# A channel with one voltage probe: the one-level model

A short semiconductor channel has contacts 1 and 2 at its ends and a metal side contact 3. Current enters at 1 and leaves at 2, while contact 3 is joined to an ideal voltmeter, which draws no current. Two questions follow: which voltage does contact 3 take, and how does its presence change the conductance between 1 and 2?

You will first derive the answer for any three-terminal conductor, then apply it to a model with a single level. Cover the text below each **Predict** line until you have an answer.

## 1. Conventions and premises

- $T_{ij}$ is the transmission from terminal $j$ to terminal $i$, summed over modes, for one spin direction. Both spin directions transmit equally.
- $I_i$ is the conventional electric current from terminal $i$ into the conductor.
- $e>0$, and $\mu_i=-eV_i$ with a common zero of energy.
- Electrons do not interact in the conductor, and scattering there is elastic.
- Each terminal is a reservoir at zero temperature. It absorbs all arriving electrons and emits electrons with no phase relation to them.
- Currents are kept to first order in the voltage differences, so each $T_{ij}$ is taken at the common Fermi energy $E_F$.
- Contact 3 is coupled to the rest: $T_{31}+T_{32}>0$.

The scattering matrix is unitary. Its rows and its columns are therefore normalised, which gives

$$\sum_{j\neq i}T_{ji}=\sum_{j\neq i}T_{ij}.$$

The left side counts what leaves $i$ for the other terminals, and the right side what arrives from them. With this sum rule the net electric current is

$$I_i=\frac{2e^2}{h}\sum_{j\neq i}T_{ij}\,(V_i-V_j).$$

Equal voltages thus give zero current at every terminal.

## 2. The voltage of the probe

**Predict.** Set $I_3=0$. Which transmissions will weight $V_1$ and $V_2$: those into contact 3, or those out of it?

The condition reads

$$T_{31}(V_3-V_1)+T_{32}(V_3-V_2)=0,$$

so the weights are the transmissions into contact 3:

$$V_3=pV_1+(1-p)V_2,\qquad p=\frac{T_{31}}{T_{31}+T_{32}}.$$

Multiplication by $-e$ gives the same average for the chemical potentials:

$$\mu_3=\frac{T_{31}\mu_1+T_{32}\mu_2}{T_{31}+T_{32}}.$$

Transmissions are not negative, so $0\le p\le1$, and $\mu_3$ lies in the closed interval between $\mu_1$ and $\mu_2$. For $\mu_1\ne\mu_2$ it lies strictly inside if both $T_{31}$ and $T_{32}$ are positive. If one of them vanishes, $\mu_3$ sits at an end of the interval.

## 3. The effective transmission

**Predict.** Contact 3 carries no net current. Can it drop out of the formula for the current at contact 2?

Write the current $I$ that leaves at contact 2:

$$I=-I_2=\frac{2e^2}{h}\left[T_{21}(V_1-V_2)+T_{23}(V_3-V_2)\right].$$

The second term contains $V_3-V_2=p(V_1-V_2)$, so contact 3 stays in the formula:

$$I=\frac{2e^2}{h}T_{\rm eff}(V_1-V_2),\qquad T_{\rm eff}=T_{21}+\frac{T_{23}T_{31}}{T_{31}+T_{32}}.$$

The first part is direct transmission. The second part passes through reservoir 3, where absorbed electrons are replaced by others.

Now define resistances with $I$ entering at 1 and leaving at 2:

$$R_{12,kl}=\frac{V_k-V_l}{I}.$$

For $T_{\rm eff}>0$ the voltage average gives

$$R_{12,12}=\frac{h}{2e^2}\frac1{T_{\rm eff}},\qquad R_{12,32}=pR_{12,12},\qquad R_{12,13}=(1-p)R_{12,12}.$$

The last two add up to the first:

$$R_{12,13}+R_{12,32}=R_{12,12}.$$

This is the sum $(V_1-V_3)+(V_3-V_2)=V_1-V_2$, divided by $I$.

## 4. One level, three contacts

Let the model channel hold one spin-degenerate level of energy $\varepsilon$. Each contact couples to it through one mode, with an energy-independent broadening $\Gamma_i>0$. Define

$$\Gamma_c=\Gamma_1+\Gamma_2,\qquad \Gamma=\Gamma_c+\Gamma_3,\qquad \delta=E_F-\varepsilon.$$

Let $a_j$ and $b_i$ be the incoming and outgoing amplitudes, normalised to unit flux, and let $\psi$ be the scaled level amplitude. The model is defined at $E_F$ by

$$\left(\delta+\frac{i\Gamma}{2}\right)\psi=\sum_j\sqrt{\Gamma_j}\,a_j,\qquad b_i=a_i-i\sqrt{\Gamma_i}\,\psi.$$

Elimination of $\psi$ gives the scattering matrix

$$s_{ij}=\delta_{ij}-\frac{i\sqrt{\Gamma_i\Gamma_j}}{\delta+i\Gamma/2},$$

where $\delta_{ij}$ is the Kronecker symbol. To check unitarity, sum the outgoing fluxes. The terms $\Gamma_i|\psi|^2$ add $\Gamma|\psi|^2$, and the interference terms add $-\Gamma|\psi|^2$. The total outgoing flux therefore equals the incoming flux.

For $i\ne j$ the transmission is

$$T_{ij}=|s_{ij}|^2=\frac{\Gamma_i\Gamma_j}{\delta^2+\Gamma^2/4}.$$

**Predict.** You shift the level with a gate, which changes $\delta$ alone. Does the probe voltage move while $V_1$ and $V_2$ are held fixed?

Insert $T_{31}$ and $T_{32}$ into $p$. The factor $\Gamma_3$ and the denominator cancel:

$$p=\frac{\Gamma_1}{\Gamma_1+\Gamma_2}.$$

The probe voltage stays where it was. It is also independent of the positive coupling $\Gamma_3$.

For the effective transmission, the part through the probe is $\Gamma_3/\Gamma_c$ times the direct part, because

$$\frac{T_{23}T_{31}}{T_{31}+T_{32}}=\frac{\Gamma_1\Gamma_2}{\delta^2+\Gamma^2/4}\,\frac{\Gamma_3}{\Gamma_c}.$$

Adding $T_{21}$ gives

$$T_{\rm eff}=\frac{\Gamma_1\Gamma_2}{\delta^2+\Gamma^2/4}\,\frac{\Gamma}{\Gamma_c}.$$

The probe thus supplies the fraction $\Gamma_3/\Gamma$ of $T_{\rm eff}$. The resistances become

$$R_{12,32}=\frac{h}{2e^2}\frac{\delta^2+\Gamma^2/4}{\Gamma\,\Gamma_2},\qquad R_{12,13}=\frac{h}{2e^2}\frac{\delta^2+\Gamma^2/4}{\Gamma\,\Gamma_1}.$$

Since $1/\Gamma_1+1/\Gamma_2=\Gamma_c/(\Gamma_1\Gamma_2)$, their sum is $h/(2e^2T_{\rm eff})$, as the general statement requires.

## 5. Does the probe help or hinder?

Without contact 3, the same level has the transmission

$$T_0=\frac{\Gamma_1\Gamma_2}{\delta^2+\Gamma_c^2/4}.$$

It is the limit of $T_{\rm eff}$ for $\Gamma_3\to0$.

**Predict.** The probe opens a second path but also broadens the level. Which effect wins at $\delta=0$, and which at large $|\delta|$?

At $\delta=0$ the ratio is $T_{\rm eff}/T_0=\Gamma_c/\Gamma<1$, so the probe lowers the conductance. For general $\delta$, the condition $T_{\rm eff}>T_0$ means

$$\Gamma\left(\delta^2+\frac{\Gamma_c^2}{4}\right)>\Gamma_c\left(\delta^2+\frac{\Gamma^2}{4}\right).$$

Collect the terms and divide by $\Gamma-\Gamma_c=\Gamma_3>0$. The result is

$$|\delta|>\delta_\times=\frac12\sqrt{\Gamma_c\Gamma}.$$

Beyond this detuning the probe raises the conductance.

## 6. Numbers

Take assumed couplings $\Gamma_1$ = 3 meV, $\Gamma_2$ = 1 meV and $\Gamma_3$ = 2 meV. The crossover then lies at $\delta_\times$ = 2.45 meV. Compare resonance with an assumed detuning of 4 meV, which lies beyond the crossover.

**Predict.** Which rows of the table must agree between the two columns?

| Quantity | $\delta=0$ | $\delta$ = 4 meV |
|---|---:|---:|
| $T_{21}$ | 0.333 | 0.120 |
| $T_{31}$ | 0.667 | 0.240 |
| $T_{32}=T_{23}$ | 0.222 | 0.0800 |
| $p$ | 0.750 | 0.750 |
| $T_{\rm eff}$ | 0.500 | 0.180 |
| $T_0$, no probe | 0.750 | 0.150 |

The row for $p$ agrees, since $p$ depends on $\Gamma_1$ and $\Gamma_2$ alone. The last two rows show the reversal: the probe lowers the transmission on resonance and raises it at the chosen detuning.

Where does the probe turn from a hindrance into a help as the level is detuned? The plot shows $T_{\rm eff}$ and $T_0$ against $\delta$, with the couplings fixed at $\Gamma_1$ = 3 meV, $\Gamma_2$ = 1 meV and, for the curve with the probe, $\Gamma_3$ = 2 meV. The curve with the probe starts lower and falls more slowly, so the two cross at $\delta_\times$ = 2.45 meV, and beyond this detuning the probe raises the transmission.

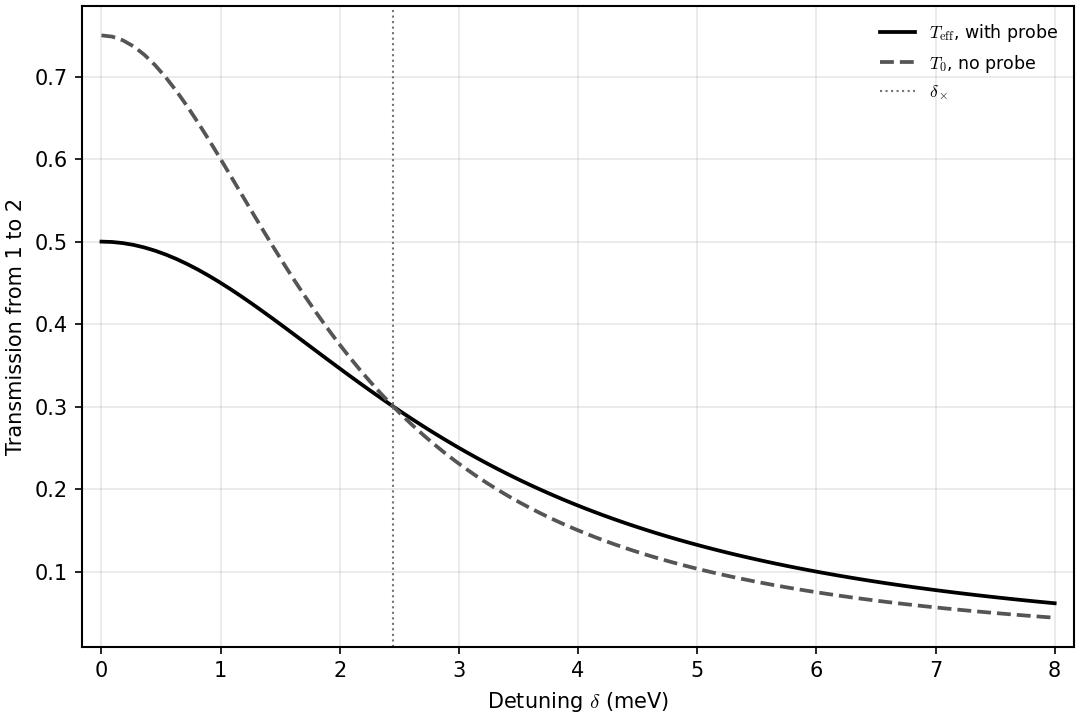

Now apply $V_1-V_2$ = 0.02 mV to the detuned model. The probe settles at $V_3-V_2$ = 0.0150 mV, and the current is 0.279 nA. The three resistances are

- $R_{12,12}$ = 71.7 kΩ,
- $R_{12,32}$ = 53.8 kΩ,
- $R_{12,13}$ = 17.9 kΩ.

The last two add up to the first. The larger one belongs to the side of contact 2, whose coupling to the level is the weaker of the two.

## 7. Model and general statement side by side

| General conductor | One-level model |
|---|---|
| $p=T_{31}/(T_{31}+T_{32})$ | $p=\Gamma_1/\Gamma_c$ |
| $0\le p\le1$ | $0<p<1$, since all $\Gamma_i>0$ |
| $T_{23}$ and $T_{32}$ may differ | $T_{23}=T_{32}$ |
| probe part $T_{23}T_{31}/(T_{31}+T_{32})$ | fraction $\Gamma_3/\Gamma$ of $T_{\rm eff}$ |
| $R_{12,13}+R_{12,32}=R_{12,12}$ | parts proportional to $1/\Gamma_1$ and $1/\Gamma_2$ |

The model has $T_{ij}=T_{ji}$, which hides the order of the indexes in the general formulas. The second problem below brings that order back.

## 8. Two problems

**Problem 1.** Keep $\Gamma_1$, $\Gamma_2$ and $\delta$ fixed, with $2|\delta|>\Gamma_c$. Which $\Gamma_3$ makes $T_{\rm eff}$ largest?

*Predict first:* should the probe be coupled as strongly as possible?

*Solution.* Write

$$T_{\rm eff}=\frac{\Gamma_1\Gamma_2}{\Gamma_c}\,\frac{1}{\delta^2/\Gamma+\Gamma/4}.$$

The two terms in the last denominator have the fixed product $\delta^2/4$. Their sum is therefore smallest when they are equal, which happens at $\Gamma=2|\delta|$. Hence

$$\Gamma_3=2|\delta|-\Gamma_c,\qquad T_{\rm eff}^{\max}=\frac{\Gamma_1\Gamma_2}{\Gamma_c|\delta|}.$$

A stronger coupling than this lowers $T_{\rm eff}$ again. For the detuned model above, the best coupling is 4.00 meV, and it gives $T_{\rm eff}$ = 0.188.

**Problem 2.** A conductor with one mode per terminal sends every electron around the cycle $1\to2\to3\to1$. Find $V_3$ and $T_{\rm eff}$. Then reverse the cycle.

*Predict first:* which of the two results changes?

*Solution.* In the first cycle $T_{21}=T_{32}=T_{13}=1$, and the other transmissions between different terminals vanish. Contact 3 receives electrons from contact 2 alone, so $p=0$ and $V_3=V_2$. The direct part gives $T_{\rm eff}=1$.

In the reversed cycle $T_{12}=T_{23}=T_{31}=1$. Now $p=1$ and $V_3=V_1$. The direct part vanishes, and the part through the probe gives $T_{\rm eff}=1$.

The probe voltage jumps from one end of its interval to the other, while the conductance between contacts 1 and 2 is unchanged. In the first cycle the full resistance appears as $R_{12,13}$, in the second as $R_{12,32}$, and in both cases the sum is $R_{12,12}$.